# Why does core relaxation enter the first-order radiative shift of a valence level?

I add a radiative potential $V$ (self-energy plus vacuum polarisation, represented by a one-electron operator) to a Hartree–Fock calculation. The variational principle tells me that the energy changes by $\mathrm{Tr}(V\rho)$ and that orbital relaxation begins at second order. Yet the shift of a valence orbital energy is written as $\langle v|V+\delta U|v\rangle$, where $\delta U$ comes from relaxation of the core and is of first order.

How can both statements be right? Can the relaxation term outweigh the direct one, and must it be negative for d and f levels? I would like to see the derivation, and what it implies for the 6p ionisation energy of thallium.

## Answer

The energy of the core is stationary with respect to the core orbitals, but the valence eigenvalue is not. A first-order change of those orbitals therefore drops out of the first quantity and survives in the second. The surviving term equals the expectation value of $V$ in the change of core density that the valence electron induces, and this identity reconciles your two statements.

### Premises and conventions

I use Hartree atomic units. The perturbation is $\lambda V$, and $\delta$ in front of a quantity means its derivative with respect to $\lambda$ at $\lambda=0$, which is its first-order change for $\lambda=1$. A positive level shift means weaker binding.

**1. Hamiltonian.** The one-electron operator is $h+\lambda V$, with $h$ and $V$ Hermitian, and the electrons repel through $1/r_{12}$. The one-electron space does not depend on $\lambda$. If $h$ is a Dirac operator, this space is a fixed positive-energy subspace.

**2. Core.** The core is a closed-shell determinant with density matrix $\rho=\sum_a|a\rangle\langle a|$, the sum running over occupied spin orbitals. It depends smoothly on finitely many real variational parameters $x_k$, and its energy is

$$E(x,\lambda)=\mathrm{Tr}\big[(h+\lambda V)\rho\big]+\tfrac12\mathrm{Tr}\big(\rho\,G[\rho]\big).\tag{1}$$

Here $G[A]$ is the Coulomb minus exchange potential of a density matrix $A$. It is linear in $A$, with matrix elements

$$G[A]_{\mu\sigma}=\sum_{\nu\tau}\big(\langle\mu\nu|\sigma\tau\rangle-\langle\mu\nu|\tau\sigma\rangle\big)A_{\tau\nu},$$

where $\langle\mu\nu|\sigma\tau\rangle$ is the Coulomb integral with $\mu,\sigma$ belonging to electron 1 and $\nu,\tau$ to electron 2.

**3. Stability.** The parameters make $E$ stationary at each $\lambda$, and the Hessian of $E$ at $\lambda=0$ is positive definite. By the implicit function theorem, $x(\lambda)$ is then differentiable near $\lambda=0$.

**4. Valence level.** The valence electron moves in the field of the core and does not contribute to that field. Its energy is

$$\varepsilon_v=\langle v|F|v\rangle,\qquad F=h+\lambda V+G[\rho].\tag{2}$$

The orbital $v$ is orthogonal to the core and differentiable in $\lambda$. It makes (2) stationary within a family of normalised orbitals that depends on neither $x$ nor $\lambda$. If the family is the whole one-electron space, $v$ is an unoccupied eigenvector of $F$.

**5. Symmetry.** The operators $h$ and $V$ are rotationally invariant and the core stays spherical. All magnetic sublevels of the valence level then shift together, so their degeneracy needs no separate treatment.

One property of $G$ is used repeatedly. Relabelling the two electrons gives $\langle\mu\nu|\sigma\tau\rangle=\langle\nu\mu|\tau\sigma\rangle$. Inserting this in the definition of $G$ and renaming the summation indices gives

$$\mathrm{Tr}\big(A\,G[B]\big)=\mathrm{Tr}\big(B\,G[A]\big).\tag{3}$$

### Step 1: the total energy

Write $\rho_k=\partial\rho/\partial x_k$. Differentiating the interaction term of (1) produces two terms, which are equal by (3) and cancel the factor $\tfrac12$. The stationarity condition is therefore

$$\frac{\partial E}{\partial x_k}=\mathrm{Tr}(F\rho_k)=0.\tag{4}$$

Along the solution $x(\lambda)$, the chain rule gives

$$\delta E=\frac{\partial E}{\partial\lambda}+\sum_k\frac{\partial E}{\partial x_k}\,\delta x_k=\mathrm{Tr}(V\rho).\tag{5}$$

The orbitals do change at first order, but each $\delta x_k$ is multiplied by a vanishing gradient. The argument uses stationarity and differentiability, and not the closed shell, so (5) also holds for a variationally optimised open-shell determinant with its own density matrix.

### Step 2: the response of the core

It pays to find the response to an arbitrary Hermitian one-electron perturbation $W$ in place of $V$. Equation (4) holds for every $\lambda$, so its total derivative vanishes:

$$\sum_l M_{kl}\,\delta x_l+\mathrm{Tr}(W\rho_k)=0,$$

$$M_{kl}=\mathrm{Tr}\Big(F\,\frac{\partial^2\rho}{\partial x_k\,\partial x_l}\Big)+\mathrm{Tr}\big(\rho_k\,G[\rho_l]\big).\tag{6}$$

These are the coupled-perturbed equations, and $M$ is the Hessian of $E$. Its first term is symmetric because partial derivatives commute, and its second term is symmetric by (3). By premise 3 it has an inverse, which is also symmetric. The change of the core density matrix, $\sum_k\rho_k\,\delta x_k$, is then a linear function of $W$:

$$\mathcal R[W]=-\sum_{kl}\rho_k\,(M^{-1})_{kl}\,\mathrm{Tr}(W\rho_l).\tag{7}$$

The number of core electrons is fixed, so $\mathrm{Tr}\,\rho_k=0$ and $\mathrm{Tr}\,\mathcal R[W]=0$. The response moves charge without adding any.

To see these equations in terms of orbitals, take a finite basis and let the $x_k$ describe all rotations between core orbitals $a$ and empty orbitals $m$, both chosen as eigenvectors of the unperturbed $F$. Condition (4) becomes $\langle m|F|a\rangle=0$, that is, $[F,\rho]=0$. Differentiating $\rho^2=\rho$ shows that the core–core and empty–empty blocks of $\delta\rho$ vanish, so

$$\delta\rho=\sum_{ma}\big(X_{ma}|m\rangle\langle a|+X_{ma}^*|a\rangle\langle m|\big).$$

The derivative of the commutator is $[F,\delta\rho]+[W+G[\delta\rho],\rho]=0$. Its element between $m$ and $a$ reads

$$(\varepsilon_a-\varepsilon_m)X_{ma}=\langle m|W+G[\delta\rho]|a\rangle.$$

The unknown $\delta\rho$ appears on the right as well, because the core responds both to $W$ and to the change of its own field. Thus $\mathcal R$ is of first order in $W$ and includes the mean-field interaction among the core electrons to all orders.

### Step 3: the valence eigenvalue

The energy (2) depends on $\lambda$ in three ways: through $v$, through the explicit term $\lambda V$, and through $\rho$. The first contributes nothing at first order, since $\varepsilon_v$ is stationary in $v$ by premise 4. The other two give

$$\boxed{\;\delta\varepsilon_v=\langle v|V|v\rangle+\langle v|\delta U|v\rangle,\qquad \delta U=G\big[\mathcal R[V]\big].\;}\tag{8}$$

I call the first term the direct term and the second the relaxation term. To see why the second survives, define the density matrix of the valence electron and the potential it exerts:

$$\rho_v=|v\rangle\langle v|,\qquad W_v=G[\rho_v].$$

By (3), the gradient of the valence energy with respect to the core parameters is

$$\frac{\partial\varepsilon_v}{\partial x_k}=\mathrm{Tr}\big(\rho_v\,G[\rho_k]\big)=\mathrm{Tr}(W_v\rho_k).\tag{9}$$

The core was optimised without the valence electron, so no condition makes this gradient vanish. The same $\delta x_k$ that dropped out of (5) now has a coefficient that can be nonzero.

### Step 4: the interchange

For two Hermitian operators $A$ and $B$, equation (7) gives

$$\mathrm{Tr}\big(A\,\mathcal R[B]\big)=-\sum_{kl}\mathrm{Tr}(A\rho_k)\,(M^{-1})_{kl}\,\mathrm{Tr}(B\rho_l)=\mathrm{Tr}\big(B\,\mathcal R[A]\big),\tag{10}$$

where the last equality is the symmetry of $M^{-1}$. Apply first (3) and then (10) to the relaxation term:

$$\langle v|\delta U|v\rangle=\mathrm{Tr}\big(\rho_v\,G[\mathcal R[V]]\big)=\mathrm{Tr}\big(W_v\,\mathcal R[V]\big)=\mathrm{Tr}\big(V\,\mathcal R[W_v]\big).$$

The result is

$$\boxed{\;\langle v|\delta U|v\rangle=\mathrm{Tr}\big(V\,\Delta\rho^{(v)}\big),\qquad \Delta\rho^{(v)}=\mathcal R[W_v].\;}\tag{11}$$

On the left, $V$ deforms the core and the valence electron feels the changed field. On the right, the valence electron deforms the core and $V$ is averaged over that deformation. The matrix $\Delta\rho^{(v)}$ is the self-consistent linear response of the core to the Coulomb and exchange field of $v$. It does not contain $V$, so one solution of the coupled-perturbed equations serves for the self-energy, the vacuum polarisation and any other one-electron perturbation that meets the premises.

Equation (8) now has the same form as (5):

$$\delta\varepsilon_v=\mathrm{Tr}\big[V\big(\rho_v+\Delta\rho^{(v)}\big)\big].\tag{12}$$

### Step 5: the ionisation energy

Add the valence electron to the core determinant without changing the core orbitals. Replacing $\rho$ by $\rho+\rho_v$ in (1) and using (3) gives

$$E_{\rm atom}=E+\mathrm{Tr}(F\rho_v)+\tfrac12\mathrm{Tr}\big(\rho_v\,G[\rho_v]\big)=E+\varepsilon_v.$$

The last trace vanishes because the Coulomb and exchange integrals of a spin orbital with itself are equal. With the core orbitals of the ion used for both states, the ionisation energy is $I=E-E_{\rm atom}=-\varepsilon_v$, and hence

$$\delta I=-\langle v|V|v\rangle-\mathrm{Tr}\big(V\,\Delta\rho^{(v)}\big).\tag{13}$$

Equation (5) cannot be applied to this $E_{\rm atom}$, since its gradient with respect to the core parameters is (9).

Alternatively, optimise the atom and the ion separately, and call their energy difference $I_{\rm SCF}$. Now (5) applies to each. If the optimised atom has core density matrix $\rho'$ and valence orbital $v'$, subtraction gives

$$\delta I_{\rm SCF}=-\langle v'|V|v'\rangle-\mathrm{Tr}\big[V(\rho'-\rho)\big].\tag{14}$$

No response to $V$ was calculated here, yet a core term appears, because atom and ion have different cores before $V$ is switched on. Equation (14) contains the full difference $\rho'-\rho$, while (13) contains the linear response to the valence field. In either form, keeping the direct term alone omits a contribution of first order in $V$.

### Step 6: size and sign of the relaxation term

Take the radiative potential to be a contact interaction, $V=g\,\delta^{(3)}(\mathbf r)$, and the nucleus to be extended, so that the orbitals are regular at the origin. Let $\Delta n^{(v)}(\mathbf r)$ be the particle density belonging to $\Delta\rho^{(v)}$. Equation (12) becomes

$$\delta\varepsilon_v=g\,|v(0)|^2+g\,\Delta n^{(v)}(0).\tag{15}$$

A regular function with orbital angular momentum $l\ge1$ vanishes at the origin. The two components of a Dirac spinor have $l=j\pm\tfrac12$, so both vanish there when $j\ge\tfrac32$. **For $p_{3/2}$, d and f levels in a contact potential, the direct term is zero and relaxation is the whole first-order shift.** For $s_{1/2}$ and $p_{1/2}$ levels one component has $l=0$, and both terms have to be kept.

The sign needs a further condition. Positive definiteness of $M$ gives $\mathrm{Tr}(W\mathcal R[W])\le0$, but (11) pairs two different operators, and it changes sign when $V$ does. By (15), for a repulsive contact potential ($g>0$) the relaxation term is negative if and only if the valence electron lowers the core density at the nucleus.

A sufficient condition for the Coulomb part follows from the other side of the interchange. Let $\delta n(r)$ be the spherical change of core density caused by $V$, and let

$$q(r)=\int_0^r4\pi r'^2\,\delta n(r')\,dr'$$

be the change in the number of core electrons inside radius $r$. By Gauss's law, the Coulomb (Hartree) part of $\delta U$ obeys $d\,\delta U_{\rm H}/dr=-q/r^2$ and vanishes at infinity. Integrating inwards,

$$\delta U_{\rm H}(r)=\int_r^\infty\frac{q(r')}{r'^2}\,dr'.\tag{16}$$

If $V$ moves core charge outwards through every sphere, then $q\le0$ and $\delta U_{\rm H}\le0$ at all radii. The nucleus is less screened, and the Coulomb part of the relaxation term is negative or zero for every valence orbital. A d or f level is then lowered unless the exchange part cancels or outweighs it. The negative sign thus follows from these conditions on the response, and not from the angular momentum of the level.

### Illustration: a model of the Tl 6p ionisation energy

**The model.** Treat thallium as a 6s pair, which is the responding core, plus one 6p electron. The nucleus and inner shells are replaced by a fixed potential $-Z_l/r$, with assumed effective charges $Z_s=$ 1.5 for s orbitals and $Z_p=$ 3 for p orbitals. The kinetic energy is nonrelativistic, and 6s and 6p are represented by the nodeless pseudo-orbitals

$$s=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad v=\sqrt{\eta^5/\pi}\;z\,e^{-\eta r}.$$

They are orthogonal by parity for all exponents. The single core parameter is $\zeta$, and $\eta$ labels the valence family of premise 4. Their unperturbed values are $\zeta_0$ and $\eta_0$.

The radiative operator is a contact term in each channel. Its expectation value is proportional to $|s(0)|^2$ for the s orbital and to $|\nabla v(0)|^2$ for the p orbital, the latter standing for the direct term of a $p_{1/2}$ level. Therefore

$$\langle s|V|s\rangle=w_s(\zeta/\zeta_0)^3,\qquad\langle v|V|v\rangle=w_p(\eta/\eta_0)^5.$$

I assume $w_s=$ 50 meV and $w_p=$ 5 meV. All numbers below rest on these four assumed parameters and are results of the model, not data for thallium.

**The core.** The normalised radial functions ($r$ times the radial part) are $P_s=2\zeta^{3/2}re^{-\zeta r}$ and $P_p=(2/\sqrt3)\,\eta^{5/2}r^2e^{-\eta r}$. One s electron produces the potential

$$\Phi(r)=\frac{1-(1+\zeta r)e^{-2\zeta r}}{r}.$$

Each s electron has kinetic energy $\zeta^2/2$ and potential energy $-Z_s\zeta$, and their repulsion is $\int_0^\infty P_s^2\Phi\,dr=5\zeta/8$. Equation (1) becomes

$$E=\zeta^2-2Z_s\zeta+\tfrac58\zeta+2\lambda w_s(\zeta/\zeta_0)^3.$$

At $\lambda=0$ the minimum lies at $\zeta_0=Z_s-\tfrac5{16}=$ 1.1875, and the Hessian is $M=2$. The source term in (6) is $b=\partial\,\mathrm{Tr}(V\rho)/\partial\zeta=6w_s/\zeta_0$.

**The valence level.** The p electron has a Coulomb integral $J$ with each s electron and an exchange integral $K$ with the one of equal spin. The product $sv$ has dipole symmetry, so $K$ contains the dipole term of $1/r_{12}$, with angular factor $\tfrac13$. With $S=\zeta+\eta$,

$$J=\int_0^\infty P_p^2\,\Phi\,dr=\frac\eta2-\frac{\eta^5(3\zeta+\eta)}{2S^5},$$

$$K=\frac23\int_0^\infty dr\,r\,P_s(r)P_p(r)\int_r^\infty dr'\,\frac{P_s(r')P_p(r')}{r'^2}=\frac{28}{3}\,\frac{\zeta^3\eta^5}{S^7}.$$

The p orbital has kinetic energy $\eta^2/2$ and $\langle1/r\rangle=\eta/2$, so

$$\varepsilon_v=\tfrac12\eta^2-\tfrac12Z_p\eta+2J-K+\lambda w_p(\eta/\eta_0)^5.$$

Minimising over $\eta$ at $\zeta=\zeta_0$ and $\lambda=0$ gives $\eta_0=$ 0.794 and $I=$ 4.57 eV. The gradient (9) is

$$u=\frac{\partial(2J-K)}{\partial\zeta}=\frac{2\eta^5(6\zeta+\eta)}{S^6}+\frac{28}{3}\,\frac{\eta^5\zeta^2(4\zeta-3\eta)}{S^8}.$$

At $(\zeta_0,\eta_0)$ its Coulomb and exchange parts are 0.0825 and 0.0414, so that $u=$ 0.124.

**The relaxation term, both ways.** Acting on the core, $V$ changes the exponent by $\delta\zeta=-b/M=-3w_s/\zeta_0$, which is −0.00464. The 6s pair expands. Differentiating the enclosed charge $2\int_0^rP_s^2\,dr'$ with respect to $\zeta$ and using (16) gives

$$q(r)=8\zeta_0^2r^3e^{-2\zeta_0r}\,\delta\zeta,\qquad\delta U_{\rm H}(r)=2(1+2\zeta_0r)\,e^{-2\zeta_0r}\,\delta\zeta.$$

Both are negative for $r>0$, so the model meets the condition of Step 6. With exchange included, the relaxation term is $u\,\delta\zeta$.

In the interchanged order, the 6p electron changes the exponent by $\Delta\zeta^{(v)}=-u/M$, which is −0.0619. In linear response this lowers the 6s density at the origin by 15.6 per cent, and the relaxation term is $b\,\Delta\zeta^{(v)}$. The two products are the same:

$$u\,\delta\zeta=b\,\Delta\zeta^{(v)}=-\frac{3u}{\zeta_0}\,w_s,\qquad\delta I=\frac{3u}{\zeta_0}\,w_s-w_p.$$

Relaxation outweighs the direct term when $w_p/w_s$ is below $3u/\zeta_0=$ 0.313, and the assumed values satisfy this.

| Contribution | Shift of $\varepsilon_v$ (meV) |
|---|---|
| Direct | 5.0 |
| Relaxation, Coulomb part | -10.4 |
| Relaxation, exchange part | -5.2 |
| Total | -10.6 |

Re-optimising first the core and then the valence orbital at $\lambda=\pm$0.01, and taking the central difference of $\varepsilon_v$, gives -10.6 meV without use of the response equations.

For the separately optimised atom, minimising $E+\varepsilon_v$ over both exponents at $\lambda=0$ gives $\zeta'=$ 1.11 and $\eta'=$ 0.846. Equation (14) then reads

$$\delta I_{\rm SCF}=2w_s\big[1-(\zeta'/\zeta_0)^3\big]-w_p(\eta'/\eta_0)^5,$$

which is 12.1 meV.

The direct term alone would lower the 6p ionisation energy of the model by 5.0 meV. Core relaxation reverses the sign: the ionisation energy **rises by 10.6 meV** with the core of the ion, and by 12.1 meV with atom and ion optimised separately.

The shift $\delta I$ of the model's ionisation energy is plotted against the direct term $w_p$, with $w_s=$ 50 meV and the effective charges held fixed. The direct term alone gives a negative shift for every $w_p>0$, whereas relaxation with the core of the ion lifts this line by the constant $3uw_s/\zeta_0$ and keeps the shift positive up to $w_p=$ 15.6 meV. With atom and ion optimised separately the line is steeper and changes sign at $w_p=$ 13.8 meV.

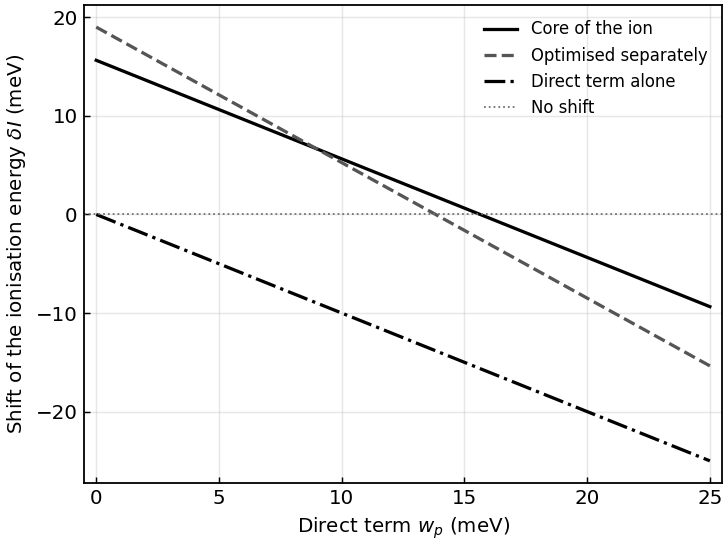

